# Appendix: The Seltzer expansion of the field isotope shift

## A.1 Premises and conventions

The field shift of an atomic level is the change of its energy when the nuclear charge distribution of an isotope A is replaced by that of an isotope B with the same total charge $Ze$. For any quantity $X$ we write $\delta X=X_B-X_A$. The electron mass is $m$, the fine-structure constant is $\alpha$, and $\zeta=Z\alpha$, so that $Ze^2/4\pi\varepsilon_0=\zeta\hbar c$. In Hartree atomic units $\zeta\hbar c=Z$.

The electron number density $\rho(r)$ is averaged over directions and normalized to the number of electrons. The nuclear charge density is $Ze\,\rho_N(r)$, with normalization and moments

$$
\int\rho_N\,d^3r=1,\qquad \langle r^{2k}\rangle=\int\rho_N\,r^{2k}\,d^3r. \tag{1}
$$

The derivation uses five premises.

1. The nucleus is static, infinitely heavy, spherical and of finite extent. It acts on an electron through the potential energy

$$
V(r)=-\zeta\hbar c\int\frac{\rho_N(r')}{|\mathbf r-\mathbf r'|}\,d^3r'. \tag{2}
$$

2. The energy of a level is $E=E_{\rm el}+\int\rho V\,d^3r$. Here $E_{\rm el}$ is a functional of orthonormal Dirac orbitals with fixed occupation numbers, and it does not contain $V$. The energy is stationary under variations of the orbitals that preserve orthonormality. The stationary orbitals obey the Dirac equation in a local central potential $V+U$, where $U$ describes the other electrons.

3. The shift is calculated to first order in $\delta\rho_N$.

4. In a ball that contains the region where $\delta\rho_N\neq0$, the electron density is a uniformly convergent even power series,

$$
\rho(r)=\sum_{n=0}^{\infty}c_n r^{2n}=\rho_0\left(1+a_2r^2+a_4r^4+\dots\right). \tag{3}
$$

The second form requires $\rho_0=\rho(0)\neq0$ and defines $a_{2n}=c_n/\rho_0$.

5. For the evaluation of the coefficients, the nucleus is a uniformly charged sphere of radius $R$, and $U$ has the constant value $U(0)$ inside it.

Sections A.2 and A.3 use premises 1–4. The later sections add premise 5, from which the form (3) follows inside the nucleus.

## A.2 The first-order energy change

A change $\delta V$ alters the energy in two ways: through the explicit term $\int\rho V\,d^3r$, and through the response of the orbitals. The response preserves orthonormality, so by stationarity it contributes nothing at first order. What remains is the Hellmann–Feynman result

$$
\delta E=\int\rho(r)\,\delta V(r)\,d^3r. \tag{4}
$$

We insert Eq. (2) and exchange the order of integration. The average of $1/|\mathbf r-\mathbf r'|$ over the angle between the two vectors is $1/\max(r,r')$, and therefore

$$
\delta E=-\zeta\hbar c\int\delta\rho_N(r')\,\phi(r')\,d^3r',
$$

$$
\phi(r')=4\pi\left[\frac1{r'}\int_0^{r'}\rho\,r^2\,dr+\int_{r'}^{\infty}\rho\,r\,dr\right].
$$

The value $\phi(0)=4\pi\int_0^\infty\rho\,r\,dr$ is finite, because $\rho$ is bounded at the origin and integrable. Writing the second integral in $\phi(r')$ as the integral over all $r$ minus the part from $0$ to $r'$ gives

$$
\phi(r')=\phi(0)-4\pi G(r'),\qquad 
G(r')=\int_0^{r'}\rho(r)\,r\left(1-\frac r{r'}\right)dr. \tag{5}
$$

Both isotopes satisfy the normalization in Eq. (1), so $\int\delta\rho_N\,d^3r=0$ and the constant $\phi(0)$ drops out:

$$
\delta E=4\pi\zeta\hbar c\int\delta\rho_N(r')\,G(r')\,d^3r'. \tag{6}
$$

Since $G(r')$ involves the density at $r\le r'$, the shift is fixed by the electron density within the ball of premise 4. The derivative $dG/dr'=r'^{-2}\int_0^{r'}\rho\,r^2dr$ is positive, so moving nuclear charge outward raises the level.

## A.3 Expansion in nuclear moments

Uniform convergence allows the series (3) to be integrated term by term in Eq. (5). The term with $n=k-1$ requires

$$
\int_0^{r'}r^{2k-1}\left(1-\frac r{r'}\right)dr
=r'^{2k}\left(\frac1{2k}-\frac1{2k+1}\right)
=\frac{r'^{2k}}{2k(2k+1)}.
$$

In Eq. (6) each power $r'^{2k}$ then becomes the change of a nuclear moment, and

$$
\delta E=\sum_{k=1}^{\infty}C_k\,\delta\langle r^{2k}\rangle,\qquad 
C_k=\frac{2\pi\zeta\hbar c}{k(2k+1)}\,c_{k-1}. \tag{7}
$$

For $\rho_0\neq0$ the leading coefficient and the ratios are

$$
C_1=\frac{2\pi}{3}\zeta\hbar c\,\rho_0,\qquad 
\frac{C_k}{C_1}=\frac{3\,a_{2k-2}}{k(2k+1)}. \tag{8}
$$

Written out, this is the Seltzer expansion:

$$
\delta E=\frac{2\pi}{3}\zeta\hbar c\,\rho_0\left[\delta\langle r^2\rangle+\frac3{10}a_2\,\delta\langle r^4\rangle+\frac17a_4\,\delta\langle r^6\rangle+\frac1{12}a_6\,\delta\langle r^8\rangle+\dots\right]. \tag{9}
$$

The magnitude of the electron density enters through $C_1$, and its shape over the nucleus enters through the ratios $C_k/C_1$.

## A.4 The Dirac density inside the nucleus

For the uniform sphere, $\rho_N=3/4\pi R^3$ at $r\le R$. With $x=r/R$, Eqs. (1) and (2) give

$$
\langle r^{2k}\rangle=\frac{3R^{2k}}{2k+3},\qquad 
V=-\frac{\zeta\hbar c}{2R}\,(3-x^2)\quad(x\le1), \tag{10}
$$

and $V=-\zeta\hbar c/r$ outside.

We write an orbital with upper component $(P/r)\,\Omega_{\kappa m_j}$ and lower component $i(Q/r)\,\Omega_{-\kappa m_j}$, where $\Omega$ is a spinor spherical harmonic and $\kappa=\mp(j+\tfrac12)$ for $j=l\pm\tfrac12$. One electron in this orbital contributes $(P^2+Q^2)/4\pi r^2$ to $\rho$. If $E_{\rm orb}$ is the eigenvalue including the rest energy, we define $\epsilon=E_{\rm orb}-mc^2-U(0)$ and the dimensionless quantities

$$
\mu=\frac{mcR}{\hbar},\qquad \eta=\frac{\epsilon R}{\hbar c},\qquad 
u=\frac32\zeta+\eta,\qquad w=u+2\mu. \tag{11}
$$

Thus $u=[\epsilon-V(0)]R/\hbar c$. For $x\le1$ the radial Dirac equations are

$$
\frac{dP}{dx}+\frac{\kappa}{x}P=\left(w-\frac\zeta2x^2\right)Q,\qquad 
\frac{dQ}{dx}-\frac{\kappa}{x}Q=-\left(u-\frac\zeta2x^2\right)P. \tag{12}
$$

Near the origin the solutions behave as $x^{|\kappa|}$ or $x^{-|\kappa|}$, and the second kind cannot be normalized.

**Negative $\kappa$.** We set $P=\mathcal N x^{|\kappa|}f$ and $Q=\mathcal N x^{|\kappa|}g$, where $\mathcal N$ is a normalization constant and $f(0)=1$. Equations (12) become

$$
f'=\left(w-\frac\zeta2x^2\right)g,\qquad 
g'+\frac{2|\kappa|}{x}\,g=-\left(u-\frac\zeta2x^2\right)f. \tag{13}
$$

Inserting $f=\sum_n p_nx^{2n}$ and $g=\sum_n q_nx^{2n+1}$ and comparing powers of $x$ yields

$$
2n\,p_n=w\,q_{n-1}-\frac\zeta2\,q_{n-2},\qquad 
(2n+2|\kappa|+1)\,q_n=-u\,p_n+\frac\zeta2\,p_{n-1}. \tag{14}
$$

Here $p_0=1$, and coefficients with a negative index are zero. The origin is a regular singular point of Eqs. (13), and there is no other singular point at finite $x$. By the Frobenius theorem the series therefore converge for all $x$, and uniformly on $0\le x\le1$, where they represent the orbital.

Equations (13) also give a bound on the density. Since $w-u=2\mu$ and $2fg\le f^2+g^2$,

$$
\frac{d}{dx}(f^2+g^2)=4\mu fg-\frac{4|\kappa|}{x}g^2\le2\mu\,(f^2+g^2).
$$

Integration from the origin, where $f^2+g^2=1$, gives

$$
f^2+g^2\le e^{2\mu}\qquad(0\le x\le1). \tag{15}
$$

**Positive $\kappa$.** The substitution $(P,Q)\to(Q,-P)$ turns Eqs. (12) into the same equations with $\kappa\to-\kappa$ and with $u$ and $w$ interchanged. It leaves $P^2+Q^2$ unchanged. The density for positive $\kappa$ thus follows from that for negative $\kappa$ by the interchange $u\leftrightarrow w$.

In both cases the orbital density is proportional to $x^{2|\kappa|-2}(f^2+g^2)$, an even series as required by Eq. (3). The $s_{1/2}$ and $p_{1/2}$ orbitals, with $|\kappa|=1$, have a nonzero density at the origin. An orbital with $|\kappa|\ge2$ has none, and it first contributes to Eq. (7) at $k=|\kappa|$.

## A.5 The ratios and their dependence on the orbital

For an orbital with $|\kappa|=1$, the density is $\rho/\rho_0=f^2+g^2=\sum_n b_nx^{2n}$, with

$$
b_n=a_{2n}R^{2n}=\sum_{l=0}^{n}p_l\,p_{n-l}+\sum_{l=0}^{n-1}q_l\,q_{n-1-l}. \tag{16}
$$

The constant $\mathcal N$, which depends on the orbital outside the nucleus, has cancelled. For $s_{1/2}$ ($\kappa=-1$) the recurrence (14) gives in turn

$$
q_0=-\frac u3,\qquad p_1=-\frac{uw}6,\qquad q_1=\frac{u^2w}{30}+\frac\zeta{10},\qquad 
p_2=\frac{u^2w^2}{120}+\frac{\zeta w}{40}+\frac{\zeta u}{24}.
$$

With $b_1=2p_1+q_0^2$, $b_2=p_1^2+2p_2+2q_0q_1$ and $w=u+2\mu$, we obtain

$$
b_1^{s}=-\frac29\,u\,(u+3\mu),\qquad 
b_2^{s}=\frac{u^2(u+2\mu)(u+4\mu)}{45}+\frac{\zeta\,(2u+3\mu)}{30}. \tag{17}
$$

Interchanging $u$ and $w$ and subtracting gives the $p_{1/2}$ coefficients at the same $\epsilon$:

$$
b_1^{p}-b_1^{s}=\frac49\,\mu\,(u+\mu),\qquad 
b_2^{p}-b_2^{s}=-\mu\left[\frac{4uw\,(u+\mu)}{45}+\frac\zeta{15}\right]. \tag{18}
$$

At given $Z$ and $R$, the ratios $C_k/C_1$ of such an orbital therefore depend on two of its properties, the energy $\epsilon$ and the sign of $\kappa$. We bound both dependences for $u>0$.

**Orbital energy.** By Eq. (17), $-b_1^s$ and $b_2^s$ are polynomials in $u$ of degrees 2 and 4 with non-negative coefficients. When $u$ increases to $u'$, no monomial of degree at most $2n$ grows by more than the factor $(u'/u)^{2n}$. Two $s_{1/2}$ orbitals with $\epsilon'\ge\epsilon$ thus satisfy

$$
1\le\frac{b_n^s(\epsilon')}{b_n^s(\epsilon)}\le\left[\frac{\epsilon'-V(0)}{\epsilon-V(0)}\right]^{2n},\qquad n=1,2. \tag{19}
$$

**Sign of $\kappa$.** Both differences in Eq. (18) are proportional to $\mu$. For the first of them,

$$
\frac{b_1^p-b_1^s}{|b_1^s|}=\frac{2\mu}{u}\,\frac{u+\mu}{u+3\mu}<\frac{2\mu}{u}=\frac{2mc^2}{\epsilon-V(0)}. \tag{20}
$$

The dependence on the orbital is thus governed by the ratios of $|\epsilon|$ and $mc^2$ to the well depth $|V(0)|=3\zeta\hbar c/2R$. When both ratios tend to zero, $u$ and $w$ tend to $3\zeta/2$. The recurrence then contains $\zeta$ as its single parameter, and all $s_{1/2}$ and $p_{1/2}$ orbitals share the same $b_n$. In this limit Eqs. (8) and (17) give

$$
\frac{C_2}{C_1}\to-\frac{3\zeta^2}{20R^2},\qquad 
\frac{C_3}{C_1}\to\frac{\zeta^2}{70R^4}\left(1+\frac98\zeta^2\right), \tag{21}
$$

which are functions of $Z$ and $R$ with no reference to the electronic state.

## A.6 Transitions and the Seltzer moment

Let $\Delta$ denote the value for the upper level minus that for the lower level, so that the transition frequency is $\nu=\Delta E/h$. Applying Eq. (7) to both levels, with $\Delta\rho_0\neq0$, gives

$$
\delta\nu=F\lambda,\qquad 
F=\frac{2\pi\zeta\hbar c}{3h}\,\Delta\rho_0,\qquad 
\lambda=\delta\langle r^2\rangle+\sum_{k\ge2}\frac{\Delta C_k}{\Delta C_1}\,\delta\langle r^{2k}\rangle. \tag{22}
$$

Here $F$ is the field-shift factor and $\lambda$ is the Seltzer moment.

To relate the ratios in $\lambda$ to those of a single orbital, let $i$ run over the occupied $|\kappa|=1$ orbitals of both levels. Let $\sigma_i$ be the central density of orbital $i$, including its occupation number, counted as positive in the upper level and negative in the lower. Then $\sum_i\sigma_i=\Delta\rho_0$. Let $\Delta\tilde c_n$ be the part of $\Delta c_n$ that comes from orbitals with $|\kappa|\ge2$. Adding and subtracting the coefficient $\bar b_n$ of a reference $s_{1/2}$ orbital gives

$$
\frac{\Delta C_{n+1}}{\Delta C_1}=\frac{3R^{-2n}}{(n+1)(2n+3)}\left[\bar b_n+\sum_i\frac{\sigma_i}{\Delta\rho_0}\left(b_n^{(i)}-\bar b_n\right)+\frac{R^{2n}\Delta\tilde c_n}{\Delta\rho_0}\right]. \tag{23}
$$

An orbital that is identical and equally occupied in both levels cancels from this expression. The second term in the bracket contains the differences treated in Section A.5, weighted by $\sigma_i/\Delta\rho_0$. For transitions in which the second and third terms are small compared with $\bar b_n$, the ratios reduce to those of the reference orbital. To that accuracy $\lambda$ is common to these transitions, and the quotient of two field shifts equals the quotient of their factors $F$.

## A.7 A change of radius at uniform density

For a small change $\delta R$, Eq. (10) gives

$$
\delta\langle r^{2k}\rangle=\frac{6k}{2k+3}\,R^{2k-1}\,\delta R. \tag{24}
$$

For $\delta R<0$, the change $\delta\rho_N$ lies within $r\le R$, where the series of Section A.4 holds. Inserting Eq. (24) into Eq. (9) for a $|\kappa|=1$ orbital, with $n=k-1$, yields

$$
\delta E=C_1K\,\delta\langle r^2\rangle,\qquad 
K=\sum_{n=0}^\infty\frac{15\,b_n}{(2n+3)(2n+5)}=1+\frac37b_1+\frac5{21}b_2+\frac5{33}b_3+\frac{15}{143}b_4+\dots \tag{25}
$$

The same result follows directly from Eq. (4) for either sign of $\delta R$. The derivative $\partial V/\partial R$ equals $(3\zeta\hbar c/2R^2)(1-x^2)$ inside the nucleus and zero outside, and it is continuous at the surface. Hence, for any orbital,

$$
\delta E=6\pi\zeta\hbar c\,R\,\delta R\int_0^1\rho(Rx)\,x^2(1-x^2)\,dx. \tag{26}
$$

The term $\rho_0b_nx^{2n}$ of the density contributes $2\rho_0b_n/[(2n+3)(2n+5)]$ to the integral. With $\delta\langle r^2\rangle=\tfrac65R\,\delta R$, Eq. (26) then reproduces Eq. (25).

## A.8 Numerical illustration: a model of the Yb⁺ 6s–5d transition

We take $Z$ = 70 and mass numbers $A$ = 174 for isotope A and 176 for isotope B. The lower level has one $6s_{1/2}$ electron outside a closed core, and the upper level has one $5d_{5/2}$ electron. The potential $U$ is taken to be the same in both levels, so the core orbitals cancel. The following parameters are assumed, and the results are those of this model:

- The nuclei are uniform spheres of radius $r_0A^{1/3}$, with $r_0$ = 1.2 fm.
- The $6s$ orbital has the central density $\rho_0$ = 50 $a_{\rm B}^{-3}$, where $a_{\rm B}$ is the Bohr radius. Its energy, which includes the offset $-U(0)$, is $\epsilon$ = −10 keV.
- The $5d_{5/2}$ orbital ($\kappa=-3$) has the leading density $Dr^4$, with $D$ = 10⁶ $a_{\rm B}^{-7}$.

We evaluate the coefficients at the mean radius $R$ = 6.712 fm, and the radii differ by $\delta R$ = 0.0256 fm. Then $\zeta$ = 0.5108, $\mu$ = 0.01738 and, for the $6s$ orbital, $u$ = 0.7659. The well depth is $|V(0)|$ = 22.5 MeV.

**Dependence on the orbital.** The table compares the $6s$ ratios from Eqs. (8) and (17) with those of an inner $s_{1/2}$ orbital at an assumed $\epsilon$ = −70 keV. It also lists a $p_{1/2}$ orbital at the $6s$ energy, from Eq. (18), and the limit (21).

| Orbital | $C_2/C_1$ (fm⁻²) | $C_3/C_1$ (fm⁻⁴) |
|---|---|---|
| $6s_{1/2}$ | −9.271 × 10⁻⁴ | 2.512 × 10⁻⁶ |
| inner $s_{1/2}$ | −9.223 × 10⁻⁴ | 2.501 × 10⁻⁶ |
| $p_{1/2}$ | −8.868 × 10⁻⁴ | 2.418 × 10⁻⁶ |
| limit (21) | −8.688 × 10⁻⁴ | 2.376 × 10⁻⁶ |

Relative to the $6s$ value, $|C_2/C_1|$ is smaller by 0.515 % for the inner $s_{1/2}$ orbital, within the bound of 0.532 % from Eq. (19). For the $p_{1/2}$ orbital it is smaller by 4.35 %, within the bound of 4.54 % from Eq. (20).

**The $5d$ contribution.** By Eq. (15), the $5d_{5/2}$ density inside the nucleus is at most $Dr^4e^{2\mu}$. Since $\int_0^1x^6(1-x^2)\,dx=2/63$, Eq. (26) gives

$$
0<\delta E_{5d}\le\frac{4\pi}{21}\,\zeta\hbar c\,D\,R^5\,\delta R\;e^{2\mu}.
$$

This limits its contribution to $\delta\nu$ to 0.0045 Hz, a fraction 1.3 × 10⁻¹² of the $6s$ contribution found below, and we omit it.

**The shift.** The $6s$ electron belongs to the lower level, so $\Delta\rho_0=-\rho_0$ and $F$ = −17.2 GHz/fm². The ratios in Eq. (22) are those of the $6s$ orbital. Equations (8), (14), (16) and (24) give the first five terms.

| $k$ | $C_k/C_1$ (fm$^{2-2k}$) | $\delta\langle r^{2k}\rangle$ (fm$^{2k}$) | Contribution to $\delta\nu$ (MHz) |
|---|---|---|---|
| 1 | 1 | 0.206 | -3547.3 |
| 2 | −9.27 × 10⁻⁴ | 13.3 | 211.7 |
| 3 | 2.51 × 10⁻⁶ | 697 | -30.1 |
| 4 | −5.09 × 10⁻⁹ | 3.42 × 10⁴ | 3.0 |
| 5 | 1.06 × 10⁻¹¹ | 1.63 × 10⁶ | -0.3 |

These terms sum to $K$ = 0.9481 and $\lambda$ = 0.195 fm², so the higher moments reduce the magnitude of the shift by 5.2 % from its $\delta\langle r^2\rangle$ term. The field shift of the model transition is $\delta\nu$ = −3.36 GHz. It is negative because the larger nucleus raises the lower, $6s$ level.

The reduction by the higher moments grows roughly as $Z^2$, as the figure shows for the partial sums of $K$ in Eq. (25), calculated for an $s_{1/2}$ orbital with $R$ = 6.712 fm and $\epsilon$ = −10 keV held fixed. Stopping at the $\delta\langle r^4\rangle$ term overestimates the reduction, while the sum of three terms stays close to that of five over the whole range.

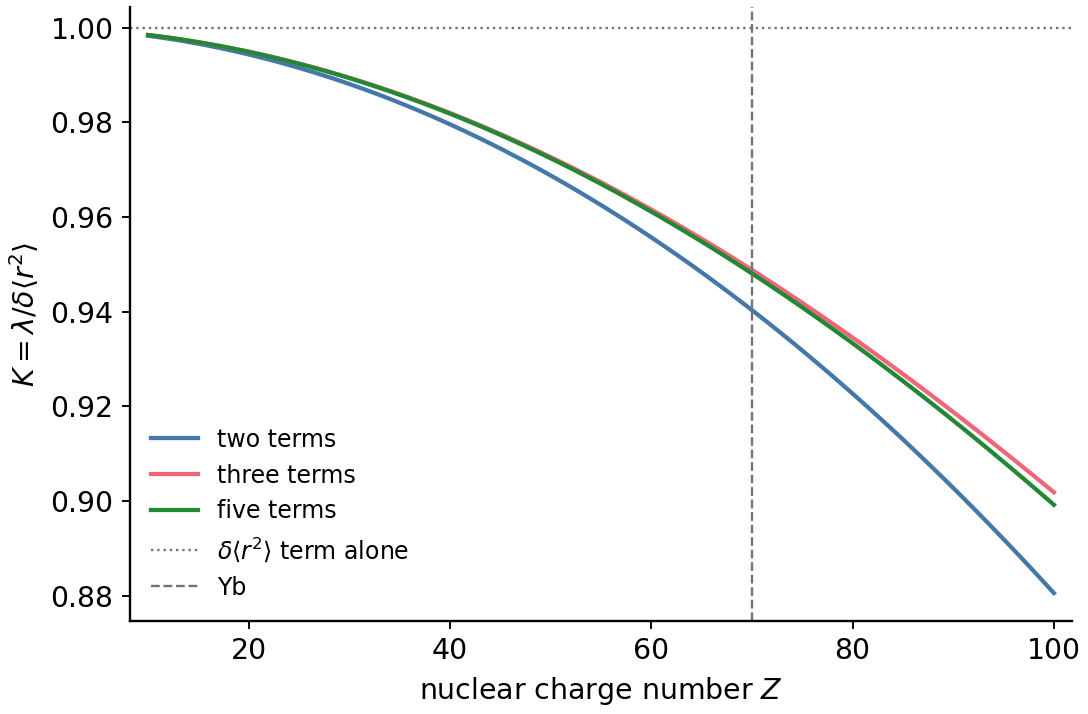

